\section*{The curvilinear Laplacian and the radial equation in $d$ dimensions}

\subsection*{Conventions}

A particle of mass $m$ moves in flat space of dimension $d\ge 2$, with Cartesian coordinates $x^1,\dots,x^d$ and $r=|\mathbf{x}|$. Its stationary states are scalar functions that obey
\begin{equation}\label{eq:schr}
-\frac{\hbar^2}{2m}\nabla^2\psi+V(r)\,\psi=E\,\psi
\end{equation}
with a real central potential $V$. By the Born rule, $|\psi|^2\,d^dx$ is the probability of finding the particle in the volume $d^dx$, and the total probability is 1. We require $\psi$ to be bounded near the origin. A bar denotes complex conjugation, a prime denotes the derivative of a function with respect to its argument, and repeated coordinate indices are summed. Units are SI, and $e$ is the elementary charge.

\subsection*{Problem 1. The Laplacian in general coordinates}

Let $q^1,\dots,q^d$ be coordinates on a region where the map from $q$ to $\mathbf{x}$ is smooth and one-to-one, with an invertible Jacobian matrix $B^\alpha{}_i=\partial x^\alpha/\partial q^i$. Express $\nabla^2$ through the metric $g_{ij}$, defined by $ds^2=g_{ij}\,dq^i dq^j$.

\paragraph{Solution.}
Since $d\mathbf{x}=B\,dq$, the metric is the matrix $B^{T}B$. Write $g$ for its determinant, $g^{ij}$ for the elements of its inverse, and $\partial_i=\partial/\partial q^i$. The volume element is
\begin{equation}
d^dx=|\det B|\,d^dq=\sqrt{g}\,d^dq .
\end{equation}
By the chain rule, the column of derivatives $\partial_i\psi$ is $B^{T}$ times the Cartesian gradient. Because $B^{-1}(B^{T})^{-1}=(B^{T}B)^{-1}$, any two smooth functions satisfy $\nabla\chi\cdot\nabla\psi=g^{ij}\,\partial_i\chi\,\partial_j\psi$.

Choose $\chi$ to vanish outside a compact part of the region, so that no boundary terms arise. Integrate by parts once in Cartesian coordinates, change variables, and integrate by parts again:
\begin{equation}
\begin{aligned}
\int\chi\,\nabla^2\psi\,\sqrt{g}\,d^dq
&=-\int g^{ij}\,\partial_i\chi\,\partial_j\psi\,\sqrt{g}\,d^dq\\
&=\int\chi\,\partial_i\left(\sqrt{g}\,g^{ij}\partial_j\psi\right)d^dq .
\end{aligned}
\end{equation}
This holds for every such $\chi$, so the factors that multiply $\chi$ in the first and last integrals are equal:
\begin{equation}\label{eq:lap}
\nabla^2\psi=\frac{1}{\sqrt{g}}\,\partial_i\left(\sqrt{g}\,g^{ij}\,\partial_j\psi\right).
\end{equation}
The derivation did not require the coordinates to be orthogonal.

\subsection*{Problem 2. Radius and angles}

Write $\mathbf{x}=r\,\mathbf{n}(\theta)$, where the unit vector $\mathbf{n}$ depends on $d-1$ angles $\theta^A$. Split the Laplacian into a radial and an angular part, and find the eigenvalues of the angular part.

\paragraph{Solution.}
Differentiating $\mathbf{n}\cdot\mathbf{n}=1$ gives $\mathbf{n}\cdot\partial_A\mathbf{n}=0$, so the line element has no mixed terms:
\begin{equation}
ds^2=dr^2+r^2\gamma_{AB}\,d\theta^A d\theta^B,\qquad
\gamma_{AB}=\partial_A\mathbf{n}\cdot\partial_B\mathbf{n}.
\end{equation}
With $\gamma=\det(\gamma_{AB})$ we have $\sqrt{g}=r^{d-1}\sqrt{\gamma}$, $g^{rr}=1$ and $g^{AB}=\gamma^{AB}/r^2$. Equation~\eqref{eq:lap} becomes
\begin{equation}\label{eq:split}
\nabla^2=\frac{1}{r^{d-1}}\,\partial_r\,r^{d-1}\partial_r+\frac{\Lambda}{r^2},\qquad
\Lambda=\frac{1}{\sqrt{\gamma}}\,\partial_A\sqrt{\gamma}\,\gamma^{AB}\partial_B ,
\end{equation}
where each derivative acts on everything to its right. The volume element is $r^{d-1}dr\,d\Omega$, with $d\Omega=\sqrt{\gamma}\,d^{d-1}\theta$.

Now take a homogeneous polynomial of degree $l$ whose Laplacian vanishes. One exists for every $l=0,1,2,\dots$, namely $(x^1+ix^2)^l$. By homogeneity any such polynomial has the form $r^lY(\theta)$, and \eqref{eq:split} gives
\begin{equation}
0=\nabla^2(r^lY)=r^{l-2}\left[\,l(l+d-2)\,Y+\Lambda Y\,\right].
\end{equation}
Hence
\begin{equation}\label{eq:ang}
\Lambda Y=-l(l+d-2)\,Y .
\end{equation}
The functions $Y$ are the spherical harmonics. By their completeness theorem they span the square-integrable functions on the unit sphere, so \eqref{eq:ang} lists all the eigenvalues. We normalize them by $\int|Y|^2d\Omega=1$.

For $d=2$ there is a single angle $\varphi$, and $\Lambda=\partial_\varphi^2$. The harmonics are $Y=e^{iM\varphi}/\sqrt{2\pi}$ with integer $M$ and $l=|M|$. There is one for $l=0$ and there are two for each $l\ge1$.

\subsection*{Problem 3. Reduction to one dimension}

For $\psi=f(r)\,Y(\theta)$, find a function $u(r)$ whose squared modulus is the probability density of the distance $r$. Derive the equation that $u$ obeys.

\paragraph{Solution.}
Integration over the angles gives the probability $|f|^2r^{d-1}dr$ for a distance between $r$ and $r+dr$. We therefore put
\begin{equation}\label{eq:sub}
\psi=r^{-(d-1)/2}\,u(r)\,Y(\theta),\qquad \int_0^\infty|u|^2\,dr=1 .
\end{equation}
Abbreviate $s=(d-1)/2$, so that $f=r^{-s}u$ and $r^{2s}f'=r^su'-s\,r^{s-1}u$. On differentiating again, the two terms in $u'$ cancel:
\begin{equation}\label{eq:cancel}
\frac{1}{r^{2s}}\left(r^{2s}f'\right)'=r^{-s}\left[u''-\frac{s(s-1)}{r^2}\,u\right].
\end{equation}
The angular eigenvalue \eqref{eq:ang} supplies a second term proportional to $1/r^2$. Since $s(s-1)=(d-2)^2/4-1/4$, the two combine into a square:
\begin{equation}
l(l+d-2)+s(s-1)=\nu^2-\frac14,\qquad \nu=l+\frac{d-2}{2}\ge0 .
\end{equation}
Inserting these results into \eqref{eq:schr} and dividing by $r^{-s}Y$ gives the radial equation
\begin{equation}\label{eq:rad}
-\frac{\hbar^2}{2m}\,u''+\left[V(r)+\frac{\hbar^2}{2mr^2}\left(\Big(l+\frac{d-2}{2}\Big)^2-\frac14\right)\right]u=E\,u .
\end{equation}
This is a one-dimensional Schr\"odinger equation on the half-line $r>0$, with a centrifugal term added to $V$. The dimension and the angular number enter through the single combination $\nu$. For $d=3$ the coefficient $\nu^2-1/4$ equals $l(l+1)$. For $d=2$ it equals $l^2-1/4$, which is negative at $l=0$.

\subsection*{Problem 4. The origin}

Assume that $rV(r)$ is analytic at $r=0$. Which solution of \eqref{eq:rad} gives a bounded $\psi$? For $d=2$ and $l=0$, decide whether $u(0)=0$ suffices to select it, and whether the negative centrifugal term can bind a particle when $V=0$.

\paragraph{Solution.}
The origin is a regular singular point, so the Frobenius method applies. A leading power $u\sim r^\sigma$ requires $\sigma(\sigma-1)=\nu^2-1/4$, or $\sigma=1/2\pm\nu$. The larger exponent gives the regular solution,
\begin{equation}\label{eq:reg}
u_1\sim r^{\nu+1/2},\qquad f_1\sim r^{l},
\end{equation}
for which $\psi$ is bounded. Reduction of order gives a second solution, $u_2=u_1\int dr/u_1^2$. For $\nu>0$ it behaves as $r^{1/2-\nu}$, so that $f_2\sim r^{-(l+d-2)}$. For $\nu=0$ it behaves as $r^{1/2}\ln r$, so that $f_2\sim\ln r$. In both cases $f_2$ is unbounded, and the admissible solution is \eqref{eq:reg}.

The case $\nu=0$ is the case $d=2$, $l=0$. Here $u_1$ and $u_2$ both vanish at the origin and are both square integrable near it. The condition $u(0)=0$ therefore does not separate them, and we must impose \eqref{eq:reg} itself.

For the last question, take $u=r^{1/2}f$ with $f$ regular at the origin and with $r\bar f f'\to0$ at infinity. Equation~\eqref{eq:cancel} with $s=1/2$ and an integration by parts give
\begin{equation}
\int_0^\infty\bar u\left(-u''-\frac{u}{4r^2}\right)dr
=-\int_0^\infty\bar f\,(rf')'\,dr
=\int_0^\infty r\,|f'|^2\,dr\ge0 .
\end{equation}
For $V=0$ and normalized $u$, the left side equals $2mE/\hbar^2$. The negative centrifugal term by itself thus produces no state with $E<0$.

\subsection*{Problem 5. A $1/r$ attraction}

Take $V=-\kappa/r$ with $\kappa>0$, keeping this same form in every dimension. Find the normalizable states with $E<0$.

\paragraph{Solution.}
Define the length and energy scales
\begin{equation}\label{eq:scales}
a^*=\frac{\hbar^2}{m\kappa},\qquad
\mathrm{Ry}^*=\frac{\hbar^2}{2m\,(a^*)^2}=\frac{\kappa}{2a^*}.
\end{equation}
Write $E=-\mathrm{Ry}^*/N^2$, with $N>0$ still unknown, and use the variable $\rho=2r/(Na^*)$. Equation~\eqref{eq:rad} becomes
\begin{equation}
\frac{d^2u}{d\rho^2}=\left[\frac{\nu^2-1/4}{\rho^2}-\frac{N}{\rho}+\frac14\right]u .
\end{equation}
Factor out the regular power at the origin and a decaying exponential by setting $u=\rho^{\nu+1/2}e^{-\rho/2}w(\rho)$. Substitution leaves
\begin{equation}
\rho\,w''+(2\nu+1-\rho)\,w'+\left(N-\nu-\tfrac12\right)w=0 .
\end{equation}
By \eqref{eq:reg}, $w$ is a power series $\sum_p c_p\rho^p$ with $c_0\ne0$. Comparing equal powers of $\rho$ gives
\begin{equation}
c_{p+1}=\frac{p+\nu+\frac12-N}{(p+1)(p+2\nu+1)}\,c_p .
\end{equation}
Suppose that the series does not terminate. For all sufficiently large $p$ the coefficients then have one sign, and their ratio exceeds $3/[4(p+1)]$. Apart from a polynomial, $|w|$ then grows at least as fast as a multiple of $e^{3\rho/4}$, and $u$ cannot be normalized.

The series must therefore end at some degree $n_r=0,1,2,\dots$, which requires $N=n_r+\nu+1/2$. The polynomial $w$ is then proportional to the Laguerre polynomial $L_{n_r}^{(2\nu)}(\rho)$, and $u$ is normalizable. Inserting the definition of $\nu$ gives the spectrum
\begin{equation}\label{eq:coul}
E=-\frac{\mathrm{Ry}^*}{\left(n_r+l+\frac{d-1}{2}\right)^2}.
\end{equation}
The ground state has $n_r=l=0$ and the binding energy $4\,\mathrm{Ry}^*/(d-1)^2$. This is $\mathrm{Ry}^*$ in three dimensions and $4\,\mathrm{Ry}^*$ in two.

\subsection*{Problem 6. A donor in a two-dimensional channel}

A model semiconductor has an isotropic parabolic band with an assumed effective mass $m=0.2\,m_e$, where $m_e$ is the free-electron mass. It is a uniform dielectric with an assumed relative permittivity $\varepsilon_r=12$. Compare the binding energy and mean distance of an electron at a fixed charge $+e$ in two cases: the electron moves in three dimensions, or it is confined to a plane of zero thickness through the charge.

\paragraph{Solution.}
In both cases the electric field fills the three-dimensional dielectric, so $V=-\kappa/r$ with $\kappa=e^2/(4\pi\varepsilon_0\varepsilon_r)$. The ground state has $N=(d-1)/2$ and constant $w$, so its radial density is proportional to $r^{d-1}e^{-2r/(Na^*)}$. The mean distance is a ratio of two gamma-function integrals:
\begin{equation}
\langle r\rangle=\frac{\Gamma(d+1)}{\Gamma(d)}\,\frac{Na^*}{2}=\frac{d(d-1)}{4}\,a^* .
\end{equation}
For this model \eqref{eq:scales} gives $a^*$ = 3.18 nm and $\mathrm{Ry}^*$ = 18.9 meV. In three dimensions the electron is bound by 18.9 meV, at a mean distance of 4.76 nm. In the plane it is bound by 75.6 meV, at a mean distance of 1.59 nm. At equal $m$ and $\kappa$, confinement to the plane multiplies the binding energy by 4 and divides the mean distance by 3.

\subsection*{Problem 7. A hard wall}

Let $V=0$ for $r<R$, and confine the particle by the condition $\psi=0$ at $r=R$. Find the energies and the normalized radial functions for any $d\ge2$.

\paragraph{Solution.}
Multiplying \eqref{eq:schr} by $\bar\psi$ and integrating by parts shows that $E=(\hbar^2/2m)\int|\nabla\psi|^2d^dx$, which is positive. We may therefore write $E=\hbar^2k^2/2m$ with $k>0$. In the variable $z=kr$, equation~\eqref{eq:rad} reads
\begin{equation}\label{eq:free}
\frac{d^2u}{dz^2}+\left[1-\frac{\nu^2-1/4}{z^2}\right]u=0 .
\end{equation}
The substitution $u=z^{1/2}Z(z)$ removes the term $1/4$ and leaves Bessel's equation,
\begin{equation}\label{eq:bessel}
z^2Z''+zZ'+(z^2-\nu^2)\,Z=0 .
\end{equation}
The solution that satisfies \eqref{eq:reg} is the Bessel function $J_\nu(z)$, which starts as $z^\nu$. The wall requires $J_\nu(kR)=0$. If $j_{\nu,n}$ denotes the $n$th positive zero of $J_\nu$, the energies are
\begin{equation}\label{eq:wall}
E_{\nu,n}=E_0\,j_{\nu,n}^2,\qquad E_0=\frac{\hbar^2}{2mR^2},\qquad n=1,2,\dots
\end{equation}
The $n$th radial function has $n-1$ nodes between the origin and the wall.

To normalize it, multiply \eqref{eq:bessel} by $2Z'$. The result says that the derivative of $z^2Z'^2+(z^2-\nu^2)Z^2$ is $2zZ^2$. For $Z=J_\nu$ the former expression vanishes at $z=0$, so
\begin{equation}\label{eq:int}
\int_0^z t\,J_\nu(t)^2\,dt=\frac12\left[z^2J_\nu'(z)^2+(z^2-\nu^2)\,J_\nu(z)^2\right].
\end{equation}
The recurrence $J_\nu'=(\nu/z)J_\nu-J_{\nu+1}$ gives $J_\nu'=-J_{\nu+1}$ at a positive zero. It follows that
\begin{equation}\label{eq:unorm}
u(r)=\frac{\sqrt{2r}\;J_\nu(j_{\nu,n}\,r/R)}{R\,|J_{\nu+1}(j_{\nu,n})|}.
\end{equation}

For $\nu=1/2$, which means $d=3$ and $l=0$, equation~\eqref{eq:free} gives $u\propto\sin z$ and $j_{1/2,n}=n\pi$. For $\nu=0$ the bracket in \eqref{eq:free} exceeds 1, so by Sturm's comparison theorem successive zeros are less than $\pi$ apart. For $\nu>1/2$ the bracket is below 1, and they are more than $\pi$ apart.

\subsection*{Problem 8. Levels of a circular Fe corral on Cu(111)}

Model a ring of Fe atoms on a Cu(111) surface as follows. Independent electrons move in the surface plane in an isotropic parabolic band, with an assumed effective mass $m=0.4\,m_e$. The ring is an impenetrable circular wall with an assumed radius $R$ = 7 nm. The potential inside is constant, and energies are counted from the band bottom. All numbers that follow belong to this model. Find the states, and tabulate the first five levels for each of $l=0,1,2$.

\paragraph{Solution.}
For $d=2$ we have $\nu=l=|M|$. Combining \eqref{eq:sub} and \eqref{eq:unorm} with the harmonics of Problem 2 gives
\begin{equation}\label{eq:corral}
\psi_{M,n}(r,\varphi)=\frac{J_l(j_{l,n}\,r/R)\,e^{iM\varphi}}{\sqrt{\pi}\,R\,|J_{l+1}(j_{l,n})|},\qquad E_{l,n}=E_0\,j_{l,n}^2 .
\end{equation}
Each pair $(l,n)$ stands for one orbital state if $l=0$ and for two, $M=\pm l$, if $l\ge1$. The energy scale in \eqref{eq:wall} is $E_0$ = 1.94 meV. Solving $J_l(z)=0$ numerically gives the following zeros and energies, the latter in meV.

\begin{center}
\begin{tabular}{c|rr|rr|rr}
$n$ & $j_{0,n}$ & $E_{0,n}$ & $j_{1,n}$ & $E_{1,n}$ & $j_{2,n}$ & $E_{2,n}$\\
\hline
1 & 2.405 & 11.2 & 3.832 & 28.5 & 5.136 & 51.3\\
2 & 5.520 & 59.2 & 7.016 & 95.7 & 8.417 & 137.7\\
3 & 8.654 & 145.6 & 10.173 & 201.2 & 11.620 & 262.5\\
4 & 11.792 & 270.3 & 13.324 & 345.1 & 14.796 & 425.6\\
5 & 14.931 & 433.4 & 16.471 & 527.3 & 17.960 & 627.0
\end{tabular}
\end{center}

The sign of the centrifugal term shows in the spacings: $j_{0,2}-j_{0,1}$ = 3.115 is below $\pi$, while $j_{1,2}-j_{1,1}$ = 3.184 is above it. Ratios of energies are independent of $m$ and $R$; for instance, $E_{1,1}/E_{0,1}$ = 2.54.

\subsection*{Problem 9. Where the electrons are found}

For a corral state with $l=0$, find the probability that a position measurement gives $r<b$, where $b\le R$. Then fill the corral at zero temperature, with two spin states per orbital, up to an assumed Fermi energy $E_F$ = 450 meV. Compare the electron density at the centre with that of the unbounded plane at the same $E_F$.

\paragraph{Solution.}
Integrate $|u|^2$ from \eqref{eq:unorm}, using \eqref{eq:int} and $J_0'=-J_1$. With $k=j_{0,n}/R$,
\begin{equation}
P_n(b)=\frac{b^2}{R^2}\,\frac{J_0(kb)^2+J_1(kb)^2}{J_1(j_{0,n})^2}.
\end{equation}
For $n=1$ the disc $r<R/2$, which covers a quarter of the area, holds the probability 0.647.

Since $J_l(0)=0$ for $l\ge1$ and $J_0(0)=1$, the density at the centre comes from the states with $l=0$. The table puts $E_{0,5}$ below $E_F$, while the next zero, $j_{0,6}$ = 18.071, gives $E_{0,6}$ = 634.8 meV, above $E_F$. Five orbitals with $l=0$ are therefore occupied.

The highest of them has four nodal circles, at the radii $R\,j_{0,p}/j_{0,5}$ with $p=1,\dots,4$. These are 1.13, 2.59, 4.06 and 5.53 nm. An electron in this orbital is found inside the innermost circle with probability 0.164.

Summing $|\psi_{0,n}|^2$ from \eqref{eq:corral} at $r=0$ over the occupied orbitals and both spins gives the central density $D_c$. In the unbounded plane the occupied wave vectors fill a disc of radius $k_F=\sqrt{2mE_F}/\hbar$, with $2/(2\pi)^2$ states per unit area and per unit area of wave-vector space, which gives the uniform density $D_\infty$:
\begin{equation}
D_c=\frac{2}{\pi R^2}\sum_{n=1}^{5}\frac{1}{J_1(j_{0,n})^2},\qquad
D_\infty=\frac{k_F^2}{2\pi}=\frac{mE_F}{\pi\hbar^2}.
\end{equation}
The values are $D_c$ = 0.882 nm$^{-2}$ and $D_\infty$ = 0.752 nm$^{-2}$. At this Fermi energy the wall of the model corral raises the electron density at the centre by a factor of 1.17.

The sum for $D_c$ gains one term each time $E_F$ passes a level $E_{0,n}$, so at fixed $R$ = 7 nm and $m=0.4\,m_e$ the central density, plotted against $E_F$, is a staircase about the straight line $D_\infty$. The wall raises the density at the centre when $E_F$ is just above such a level and lowers it when $E_F$ is just below one. The assumed $E_F$ = 450 meV lies just above $E_{0,5}$ = 433.4 meV, which is why $D_c$ exceeds $D_\infty$ here.

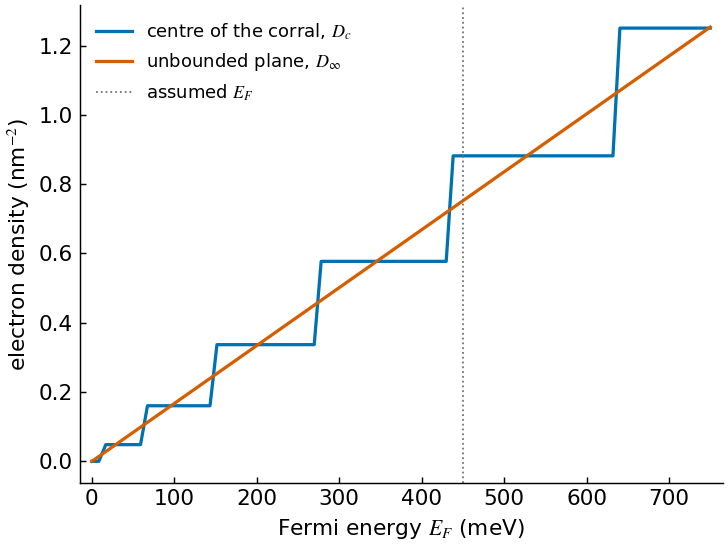

